SOLUTION KEY: Saturation front and slope method in a lateral trench

Question. Trimethylaluminium enters a trench of gap H = 500 nm and length L = 100 μm, closed at the far end. Its pulse limits Al₂O₃ growth. Find the dimensionless groups, the coverage slope at half saturation, the limits of each group with leading corrections, the crossovers and the numbers.

Premises. The coverage θ is the fraction of the saturated uptake q per wall area. Uptake is irreversible, with sticking probability β₀(1−θ). The trench is wide and both walls take up gas. The gas density n(x,t) is uniform across the gap and equals n₀ at x = 0 during the pulse. The trench starts with n = θ = 0, and the end wall takes up nothing. An inert process gas keeps the total pressure uniform. Wall and gas-phase resistances add:

1/D = 1/D_K + 1/D_g, with D_K = 2Hv̄/3 and v̄ = √(8k_BT/πm).

Data. T = 573 K, precursor partial pressure p = 20 Pa, pulse time t = 0.1 s, molecular mass m = 72.09 amu. Assumed model parameters: q = 4 nm⁻², β₀ = 0.005, D_g = 0.03 m²/s. The ideal-gas law gives n₀ = p/(k_BT).

(a) Dimensional analysis

The quantities x, H, L, v̄, D_g, n₀, q and t contain three independent dimensions: length, time and number of molecules. They form 8 − 3 = 5 groups, and β₀ is a sixth. A convenient set is x/H, L/H, β₀ and

U = β₀v̄n₀t/(4q)   (exposure),
γ = n₀H/(2q)   (gas stored in the gap over wall capacity),
δ = D_K/D_g   (gas-phase over wall resistance).

U replaces v̄t/H, because U = β₀γ(v̄t/H)/2.

(b) Front equation and slope

A wall receives the flux nv̄/4 per area. The balances are

q ∂θ/∂t = (β₀v̄/4) n(1−θ),
H ∂n/∂t = HD ∂²n/∂x² − 2q ∂θ/∂t.

Put u = −ln(1−θ). The first balance becomes n = (4q/β₀v̄) ∂u/∂t. Insert this in the diffusion term and integrate the second balance over time from the empty state:

u″ = κ²(θ + γn/n₀), with κ² = β₀v̄/(2HD) = 3β₀(1+δ)/(4H²).

Primes denote d/dx. At the entrance u = U.

Take γ → 0 and a long trench, so that u and u′ vanish far inside. Multiply u″ = κ²(1−e^(−u)) by u′ and integrate:

(u′)² = 2κ²G(u), with G(u) = u + e^(−u) − 1.

For δ → 0 the prefactor 2κ² is 3β₀/(2H²). Time does not appear in this relation, so a longer pulse shifts the profile without changing its shape.

At half coverage u = ln 2, G = g = ln 2 − 1/2 and |θ′| = |u′|/2. Define s = |dθ/d(x/H)| at this point. Then

s² = H²κ²g/2 = β₀(1+δ)/N, with N = 8/(3g) = 13.8.

For δ → 0 this is s = √(β₀/N). It is independent of dose once U ≥ ln 2, when the half-coverage point lies in the trench.

The relation (u′)² = 2κ²G(u), integrated from the entrance, gives the depth at which each coverage is reached, plotted here for pulses of 25, 50 and 100 ms in the limit γ → 0 and a long trench. Held fixed are H = 500 nm, T = 573 K, p = 20 Pa, m = 72.09 amu and the assumed q = 4 nm⁻², β₀ = 0.005 and D_g = 0.03 m²/s. A longer pulse moves the whole curve to greater depth by the same distance at every coverage, so all three have the same slope at half coverage.

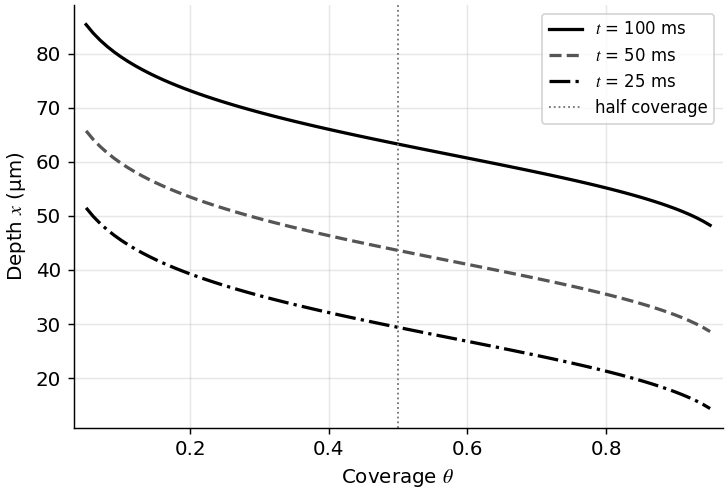

In these limits θ depends on κx and U alone. The gas density follows from ∂u/∂t at fixed x: n/n₀ = √(G(u)/G(U)).

(c) Exposure U: weak and strong

The integrated coverage measures both regimes. Since u″ = κ²θ,

M = κ∫θ dx = |u′(0)|/κ = √(2G(U)).

Small U. Here 2G = u² − u³/3 + …, so M = U(1 − U/6 + …). Integrating du/[u(1−u/6)] = −κ dx gives

u = U e^(−κx)[1 + (U/6)(1 − e^(−κx)) + …].

The leading profile is an exponential of length 1/κ. Its amplitude grows with dose and there is no half-coverage point.

Large U. Here G = U − 1 up to an exponentially small term, so M = √(2U)(1 − 1/(2U) + …). The leading term is a filled length

x₀ = √(2U)/κ = √(Dn₀Ht/q).

The half-coverage point x_h follows from κx_h = ∫du/√(2G), taken from ln 2 to U:

κx_h = √(2U) + C − 1/√(2U) + …,

C = lim(B→∞)[∫du/√(2G) − √(2(B−1))] = −0.161, the integral running from ln 2 to B.

The constant C is negative, so the half-coverage point lies behind x₀.

Crossover. The leading laws M = U and M = √(2U) meet at U = 2. At fixed β₀ this is the time t× = 8q/(β₀v̄n₀). At fixed pulse it is the sticking coefficient β× = 8q/(v̄n₀t). For β₀ ≪ β× the profile is the weak exponential, and for β₀ ≫ β× it is a front many lengths 1/κ deep. The upper side of the β₀ range is set by the premise of uniform density across the gap, which requires κH ≪ 1, or β₀ ≪ 4/3 for δ → 0.

(d) Stored gas γ: small and large

Slope at small γ. Keep the storage term in u″ and insert the density from (b):

(u′)²/(2κ²) = G(u) + γ∫√(G(w)/G(U)) dw, from w = 0 to u.

At half coverage s² is therefore multiplied by

1 + γP/(g√G(U)), with P = ∫√G du from 0 to ln 2 = 0.158.

Front position at any γ. Let U → ∞ at fixed γ, so that uptake is confined to a sharp front x_f = 2λ√(Dt) with n = 0 at the front. Behind it the diffusion equation gives

n = n₀[1 − erf(x/(2√(Dt)))/erf λ].

The arriving flux fills both walls, −HD n′(x_f) = 2q dx_f/dt, which gives

√π λ e^(λ²) erf λ = γ.

Small γ: the left side is 2λ²(1 + 2λ²/3 + …), so λ = √(γ/2)(1 − γ/6 + …) and x_f = x₀(1 − γ/6 + …).

Large γ: erf λ → 1. With Λ = ln(γ/√π), the condition is λ² + ln λ = Λ, hence λ² = Λ − (1/2)ln Λ + …. At fixed Dt the front depth then grows as √(ln γ) to leading order.

Crossover. The front keeps pace with the diffusion length 2√(Dt) at λ = 1, which is γ× = √π e erf 1 = 4.06.

Slope of a deep front at any γ. Let the front move at its local speed v = dx_f/dt and put c = v/(Dκ) = λ√(γ/U). With W = |u′|/κ the moving profile obeys

W dW/du = 1 − e^(−u) + cW.

To first order in c, s² is multiplied by 1 + √2 cP/g. For small γ and large U this agrees with the factor above. As U → ∞ at fixed γ, c → 0 and the slope returns to the value in (b).

(e) Gas-phase resistance δ and gap H

The slope contains the factor √(1+δ):

small δ: s = √(β₀/N)(1 + δ/2 + …),
large δ: s = √(β₀δ/N)(1 + 1/(2δ) + …).

The front depth follows from D = D_K/(1+δ):

x₀/H = √(2v̄n₀t/(3q(1+δ))).

Since δ is proportional to H, both s and x₀/H are independent of the gap for δ → 0. For δ ≫ 1, s grows as √H and x₀/H falls as 1/√H. The crossover δ = 1 lies at H× = 3D_g/(2v̄).

(f) Trench length: long and short

Take γ → 0. At the closed end u′ = 0 and u = u_L, so

(u′)² = 2κ²[G(u) − G(u_L)].

Long trench. Let Δ = κ(L − x_h) ≫ 1. Ahead of the front the unbounded profile tends to K e^(−κ(x−x_h)), where

K = ln 2 · exp{∫[1/√(2G) − 1/u] du, from 0 to ln 2} = 0.778.

Near the end the linear solution is u_L cosh κ(L−x). Matching gives u_L = 2K e^(−Δ). With G(u_L) = u_L²/2, the slope is multiplied by

1 − K²e^(−2Δ)/g + ….

Short trench. Let κL ≪ 1 and take the moment when the entrance reaches half coverage. To leading order θ = 1/2 throughout, so u = ln 2 − (κ²/2)(Lx − x²/2). One more integration of u″ = κ²θ gives the entrance slope

|θ′(0)| = (κ²L/4)(1 − κ²L²/6 + …).

This slope depends on L and is proportional to β₀ at leading order, instead of √β₀.

Crossover. Equating κ²L/4 to the long-trench slope κ√(2g)/2 gives L× = 2√(2g)/κ.

(g) Numbers for the trench

These are results of the model with its assumed q, β₀ and D_g.

Mean speed: v̄ = 410 m/s
Front length scale: 1/κ = 8.15 μm
Uniformity across the gap: κH = 0.0614
Exposure: U = 32.4, above the crossover 2
Crossover time: t× = 0.00617 s
Crossover sticking coefficient: β× = 3.09 × 10⁻⁴
Leading front depth: x₀ = 65.6 μm
Half-coverage depth, from the integral in (c): x_h = 63.3 μm
Half-coverage slope: s = 0.0191, or 0.0381 μm⁻¹
Storage: γ = 1.58 × 10⁻⁴, below γ×; relative change of s² is 2.30 × 10⁻⁵
Gas-phase resistance: δ = 0.00456, below 1; crossover gap H× = 110 μm
Trench length: L× = 10.1 μm, below L; relative decrease of s is 3.79 × 10⁻⁴

Slope method. Invert the result of (b):

β₀ = N s²/(1+δ).

A reading s = 0.02 gives β₀ = 0.00550. Differentiation at fixed δ gives dβ₀/β₀ = 2 ds/s, so a small relative error in the slope is doubled in the sticking coefficient. The inversion uses neither q nor the pulse time. Its premises are γ → 0, κL ≫ 1 with the front far from the end, κH ≪ 1, and a half-coverage point inside the trench.